## Problem

A soft sensor predicts atomic-layer-deposition (ALD) thickness from $p$ whitened pressure-trace features, using $n=40$ independent training wafers. Model the thickness deviation from its known mean as $y=x\cdot\beta+\varepsilon$, with $x\sim N(0,I_p)$ and independent noise $\varepsilon\sim N(0,s^2)$. Assume $b=\|\beta\|=0.4$ nm and $s=0.2$ nm for every $p>n+1$. Does minimum-norm interpolation beat tuned ridge regression at $p=50$?

With the $n\times p$ feature matrix $X$, put $W=XX^T$ and $G=(W+\lambda I)^{-1}$. The ridge estimate is $X^TG\mathbf y$; $\lambda=0$ gives the interpolator. The risk $R_\lambda$ is the squared new-wafer error averaged over new and training wafers. "Tuned" means minimising it over $\lambda\ge0$.

## Wrong attempt

1. The interpolator misses the part of $\beta$ in the null space of $X$, with mean square $b^2(1-n/p)$. The inverse-Wishart mean $E\,W^{-1}=I/(p-n-1)$ supplies the fitted noise:
$$R_0=s^2+b^2\left(1-\frac np\right)+\frac{s^2n}{p-n-1}.$$
2. This diverges as $p\downarrow n+1$, then falls from 1.65 nm² at $p=42$ to 0.250 nm² at $p=50$: the second descent.
3. The descent shows that interpolation already suppresses noise, so a penalty merely adds bias.
4. **Wrong answer:** the interpolator wins; no ridge fit gets below 0.250 nm².

## Symptom

As $\lambda\to\infty$ the estimate vanishes and the risk becomes $s^2+b^2=0.200$ nm². Ignoring the pressure trace beats the supposed optimum.

## Faulty line

Line 3 reads a trend in $p$ at $\lambda=0$ as a statement about $\lambda$ at fixed $p$. Lines 1 and 2 stand.

## Mended derivation

Let $d_i$ be the eigenvalues of $W$. Along the corresponding right singular vector of $X$, ridge misses the fraction $\lambda/(d_i+\lambda)$ of $\beta$'s component and has noise variance $s^2d_i/(d_i+\lambda)^2$. By rotational invariance that component has mean square $b^2/p$, whatever the $d_i$. Hence

$$R_\lambda=s^2+b^2\left(1-\frac np\right)+E\sum_{i=1}^n\frac{b^2\lambda^2/p+s^2d_i}{(d_i+\lambda)^2}.$$

Each summand has $\lambda$-derivative $2d_i(b^2\lambda/p-s^2)/(d_i+\lambda)^3$, so all are minimised at $\lambda_*=ps^2/b^2$. With $t=E\operatorname{tr}G$ at $\lambda_*$,

$$R_*=s^2+b^2\left(1-\frac np\right)+s^2t,$$

$$R_0-R_*=s^2E\sum_i\frac{\lambda_*}{d_i(d_i+\lambda_*)}>0.$$

**Tuned ridge wins for every $p>n+1$ when $b,s>0$.**

## Size of the error

Two inequalities bracket $t$. Gaussian integration by parts of $E\operatorname{tr}(WG)=n-\lambda_*t$ gives

$$n=(p-n-1+\lambda_*)t+\lambda_*E\left[(\operatorname{tr}G)^2+\operatorname{tr}G^2\right].$$

Using $\operatorname{tr}G^2\ge(\operatorname{tr}G)^2/n$ and Jensen's inequality,

$$n\ge(p-n-1+\lambda_*)t+\lambda_*(1+1/n)t^2.$$

Next let $G'$ be $G$ computed without wafer $i$. The Schur complement gives $E(1/G_{ii})=p-n+1+\lambda_*+\lambda_*E\operatorname{tr}G'$. Eigenvalue interlacing gives $\operatorname{tr}G'\le\operatorname{tr}G$, and Jensen's inequality gives $E(1/G_{ii})\ge n/t$, so

$$n\le(p-n+1+\lambda_*)t+\lambda_*t^2.$$

The positive roots of these two quadratics bound $t$ above and below. The table gives the model's results at the working point and at the bottom of the descent, $p=(n+1)b/(b-s)$, where $\partial R_0/\partial p=0$ for $b>s$.

| $p$ | $\lambda_*$ | $R_0$ (nm²) | Bounds on $R_*$ (nm²) | Bounds on $R_0/R_*-1$ (%) |
|---|---|---|---|---|
| 50 | 12.5 | 0.250 | 0.115 to 0.117 | 114 to 117 |
| 82 | 20.5 | 0.161 | 0.143 to 0.144 | 11.9 to 12.2 |

At $p=50$ the wrong answer overstates the tuned risk more than twofold: the root-mean-square thickness error is 0.500 nm for the interpolator, against 0.339 to 0.342 nm for tuned ridge.

The plot below shows $R_0$ and the two nearly coincident bounds on $R_*$ against $p$, for $n=40$, $b=0.4$ nm and $s=0.2$ nm. The second descent belongs to the interpolator alone: $R_0$ is still above the risk $s^2+b^2$ of ignoring the trace at $p=50$ and reaches its minimum at $p=82$. The tuned risk has no peak as $p\downarrow n+1$ and stays below both throughout, though its lead over the interpolator shrinks as $p$ grows.

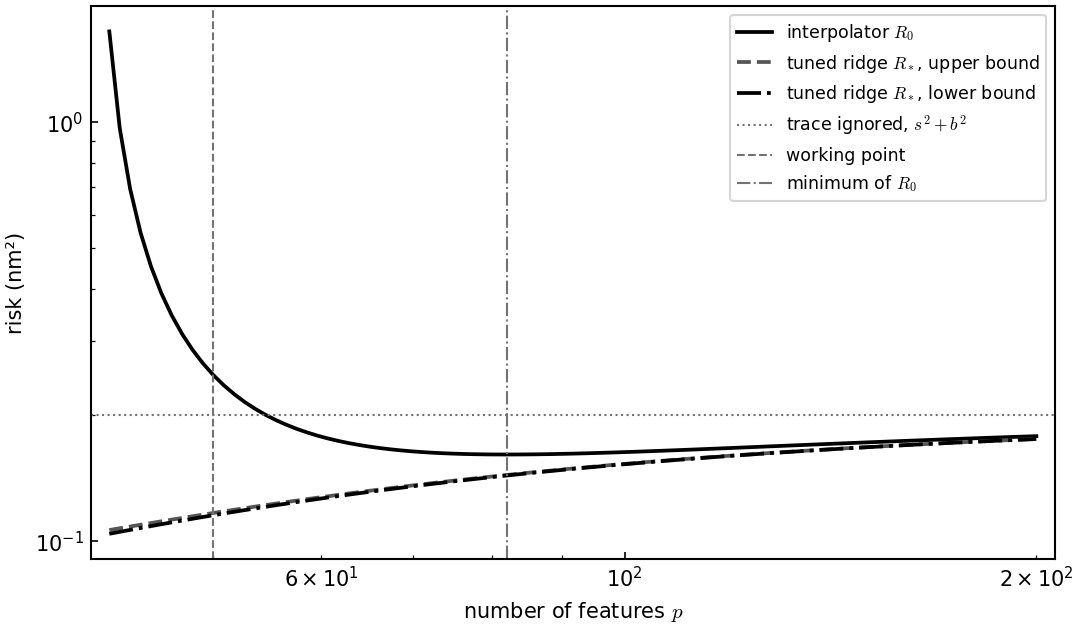

